## Premises and conventions

A circuit is a finite, connected set of gates with binary signals. Each gate has one output and $n\ge 1$ input pins. The same letter names a gate, its output and the value of that output.

1. **Closed circuit.** Every pin is fed by the output of a gate in the circuit through a wire of its own. An output that feeds several pins does so through a fork, whose branches count as separate wires.
2. **Gates.** The next value of a gate is a function $f(w,z)$ of its pin vector $w=(w_1,\dots,w_n)$ and its present output $z$. The gate is excited when $f(w,z)\neq z$. An excited gate can *fire*, which complements its output.
3. **Arbitrary delays.** When a source and its pin differ, the pin can take over the value of the source. An event is either such a pin change or a firing. Every sequence of events, each possible in the state in which it occurs, is a permitted run. At the start every pin equals its source.
4. **Acknowledgement.** For a wire from $x$ to a pin $p$ of gate $z$, in every permitted run: strictly between two successive firings of $x$, the pin $p$ changes and $z$ fires after that change.
5. **Liveness.** Every finite run can be continued to an infinite run in which each gate fires infinitely often.

Premise 4 excludes a wire from a gate to a pin of the same gate, since no firing of $z$ lies strictly between two successive firings of $z$. Memory enters through the argument $z$ of $f$.

A *C-element* with $n\ge2$ inputs sets its output to 1 when all inputs are 1, to 0 when all are 0, and otherwise holds it. Inputs may be complemented.

**Theorem.** Under premises 1–5 every gate with one pin is a buffer or an inverter, and every gate with two or more pins is a C-element, possibly with complemented inputs.

## Step 1: every wire lies on a directed cycle

Take a wire from $x$ to $z$ and suppose that no directed path leads from $z$ back to $x$. Let $U$ be the set of gates other than $z$ that cannot be reached from $z$. Then $x\in U$. Every source of a gate in $U$ also belongs to $U$, because otherwise the gate it feeds could be reached from $z$.

By premise 5 there is a run in which $x$ fires twice. Up to the second of these firings, keep the firings of gates in $U$ and the changes of their pins, and delete all other events. Each kept event depends on outputs and pins of gates in $U$ alone, and these have the same values as before. The shortened sequence is therefore a permitted run by premise 3. In it $x$ fires twice and $z$ never fires, which contradicts premise 4.

Hence a directed path leads from $z$ to $x$. Any two gates of the connected circuit are joined by a chain of wires. Where the chain runs against the direction of a wire, the return path of that wire replaces it. A directed path therefore leads from every gate to every other gate.

## Step 2: surplus firings are bounded

Let $N_x$ and $N_z$ count the firings in a finite run. For a wire from $x$ to $z$, premise 4 places at least one firing of $z$ between successive firings of $x$, so

$$N_x\le N_z+1 .$$

Let the return path from $z$ to $x$ have $L$ wires. Adding the corresponding inequalities along it gives

$$N_z\le N_x+L .$$

Write down the firings of $x$ and $z$ in order, as a string of these two letters. Call a firing of $z$ *surplus* for this wire if the letter before it is also $z$, and let $e$ be the number of surplus firings. If the letters $z$ form $b$ unbroken blocks, then $N_z=b+e$. Two letters $x$ never stand side by side, so the blocks leave room for at most $b+1$ of them, and $N_x\le b+1$. Therefore

$$e=N_z-b\le N_z-N_x+1\le L+1 .$$

The total number of surplus firings, summed over all wires, is thus bounded by a number that depends on the circuit alone. Being an integer, it reaches a maximum in some finite run. Call the state at the end of that run *settled*. No continuation of that run, whatever the delays, contains a further surplus firing on any wire.

## Step 3: each pin changes once per firing

Continue from the settled state, and let $z$ be any gate.

**No change is in transit when $z$ fires.** Suppose that $z$ fires while a change from source $x$ is still on its way to pin $p$. By premise 5 the run can be continued until $x$ fires again. Before that, by premise 4, $p$ changes and $z$ fires once more. Two firings of $z$ then follow each other with no firing of $x$ between them. The second is surplus, which is impossible after the settled state.

**Each source fires exactly once between successive firings of $z$.** It fires at least once, since otherwise the later firing of $z$ would be surplus. It fires at most once, since premise 4 requires a firing of $z$ between two firings of the source.

At both of these firings of $z$ nothing is in transit to its pins. Each pin has therefore changed exactly once in between. If $z$ rises with pin vector $v$, it next falls with the complement $\bar v$, then rises with $v$ again, and so on.

## Step 4: all intermediate pin vectors occur

Start just after $z$ has risen with pin vector $v$, and take a run up to its next firing. Remove from this run the pin changes at $z$, and stop before $z$ fires. The remaining events are still possible, because the pins of $z$ are read by $z$ alone, and $z$ does not fire in this interval. All $n$ pins now have one change in transit to them.

By premise 3 these changes can arrive in any order. Every one of the $2^n$ pin vectors can thus be reached while $z=1$.

- For $w\neq\bar v$ at least one change is still in transit. If $f(w,1)$ were 0, then $z$ could fire at this point, contrary to Step 3. Hence $f(w,1)=1$.
- For $w=\bar v$, Step 3 shows that $z$ falls with this vector. Hence $f(\bar v,1)=0$.

The same argument, started just after $z$ has fallen with $\bar v$, gives $f(v,0)=1$ and $f(w,0)=0$ for all $w\ne v$. These results fix all $2^{n+1}$ rows of the truth table. Since $f$ does not change with time, they hold before the settled state as well.

## Step 5: the gate function

Define $u_i=w_i$ if $v_i=1$, and $u_i=1-w_i$ if $v_i=0$. Then $w=v$ means that all $u_i$ are 1, and $w=\bar v$ that all are 0. With

$$P=\prod_{i=1}^n u_i,\qquad Q=1-\prod_{i=1}^n(1-u_i),$$

the rows found in Step 4 read $f(w,0)=P$ and $f(w,1)=Q$, or together

$$\boxed{\,f(w,z)=P+z\,(Q-P)\,}$$

For $n=1$, $P=Q=u_1$. The gate is a buffer if $v_1=1$ and an inverter if $v_1=0$.

For $n\ge2$, the output becomes 1 when all $u_i=1$, becomes 0 when all $u_i=0$, and holds its value for the other $2^n-2$ vectors. This is a C-element whose input $i$ is complemented where $v_i=0$. For $n=2$ the function is

$$f=u_1u_2+z\,(u_1+u_2-2u_1u_2),$$

which is the majority of $u_1$, $u_2$ and $z$. This proves the theorem.

A complemented input can be replaced by a separate inverter in front of a plain input. A wire, an inverter and a second wire in series act as one complementing wire of arbitrary delay, so the order of events required by premise 4 is kept.

## Consequences

**AND and OR gates are excluded.** A combinational gate satisfies $f(w,0)=f(w,1)$ for every $w$. By the boxed result this requires $P=Q$, which fails for $2^n-2$ vectors when $n\ge2$. A circuit that contains an AND or OR gate with two or more pins therefore breaks at least one of the premises.

**Freely chosen dual-rail data are excluded.** Let a bit $a$ be carried by rails $a^1$ and $a^0$, with a return to zero after each datum. A sequence of $k$ ones makes $a^1$ fire $2k$ times and $a^0$ not at all. By Step 1 a path of some number $M$ of wires leads from $a^1$ to $a^0$, and the first inequality of Step 2, added along it, requires $2k\le M$. A circuit under the five premises cannot accept longer sequences of ones.

## Numerical illustration: a dual-rail full adder

The model adder has input bits $a,b,c$, each on two rails. Raising rail 1 or rail 0 of a bit transmits its value, and all rails return to 0 between data. Eight three-input C-elements, one for each value of $(a,b,c)$, detect the input word. Four four-input OR gates combine their outputs into the two rails of the sum and the two rails of the carry. For completion detection, a two-input OR gate observes each output pair, and a two-input C-element joins the two results. The environment sends new data when the detector has fallen, and returns the rails to 0 when it has risen.

**Where acknowledgement fails.** Let the datum be $(1,0,0)$. The three raised rails fork to 12 pins of the eight C-elements. The C-element for $(1,0,0)$ alone receives three raised inputs and fires, so it acknowledges 3 of these changes. The other 9 changes, a share of 75 %, go to C-elements that do not fire before the rails fall. Premise 4 is violated at these branches.

**What a slow branch does.** Consider the C-element for $(1,1,0)$, whose pins are fed by $a^1$, $b^1$ and $c^0$. After the datum $(1,0,0)$ has arrived, its pins from $a^1$ and $c^0$ are high and its output is low. Let the raised rails fall at time 0, and let the next datum be $(0,1,0)$. The delays are assumed as follows, with the wires between gates included in the gate delays:

| Element | Symbol | Assumed delay (ps) |
|---|---|---|
| Rail to pin, ordinary branch | $t_w$ | 5 |
| Three-input C-element | $t_{C3}$ | 30 |
| Four-input OR gate | $t_{O4}$ | 25 |
| Two-input OR gate | $t_{O2}$ | 15 |
| Two-input C-element | $t_{C2}$ | 20 |
| Environment | $t_E$ | 40 |

The fall of the rails passes through the C-element for $(1,0,0)$, the OR gates, the detector and the environment. The new datum then travels along the ordinary branches and arrives at the pins at

$$D=2t_w+t_{C3}+t_{O4}+t_{O2}+t_{C2}+t_E ,$$

which is 140 ps.

Let the fall of $a^1$ take a time $d$ on its branch to the C-element for $(1,1,0)$. The rails of the new datum rise at $D-t_w$. Their rise passes through the same sequence of delays, so they fall at $2(D-t_w)$, and this fall reaches the pins on ordinary branches at $2D-t_w$. If $D<d\le 2D-t_w$, all three pins of the gate for $(1,1,0)$ are therefore high from $D$ to $d$, although the datum is $(0,1,0)$. With an assumed $d$ of 200 ps this interval $d-D$ lasts 60 ps.

In the model a C-element fires once it has been excited for $t_{C3}$. The interval is longer than that, so the gate fires wrongly at $D+t_{C3}$, which is 170 ps, together with the correct C-element for $(0,1,0)$. The wrong gate signals sum 0 and carry 1, the correct one sum 1 and carry 0. After the further delay $t_{O4}$, at 195 ps, all four output rails are high, which represents no valid result.

The plot below shows how many of the three pins of the gate for $(1,1,0)$ are high, together with the output of this gate, for the delays in the table and $d$ = 200 ps. At $D$ the pins from $b^1$ and $c^0$ rise while the pin from $a^1$ is still high from the old datum, so the count jumps from 1 to 3. The output rises before the late fall of $a^1$ brings the count back to 2 at $d$, and it then stays high.

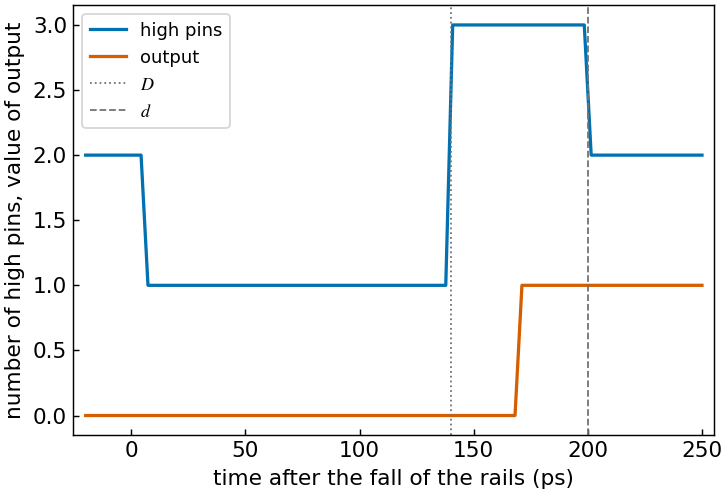

The interval vanishes if $d\le D$. For this pair of data the adder thus relies on a bound that ties the delay of one fork branch to the delays of the gates, whereas premise 3 admits no such bound.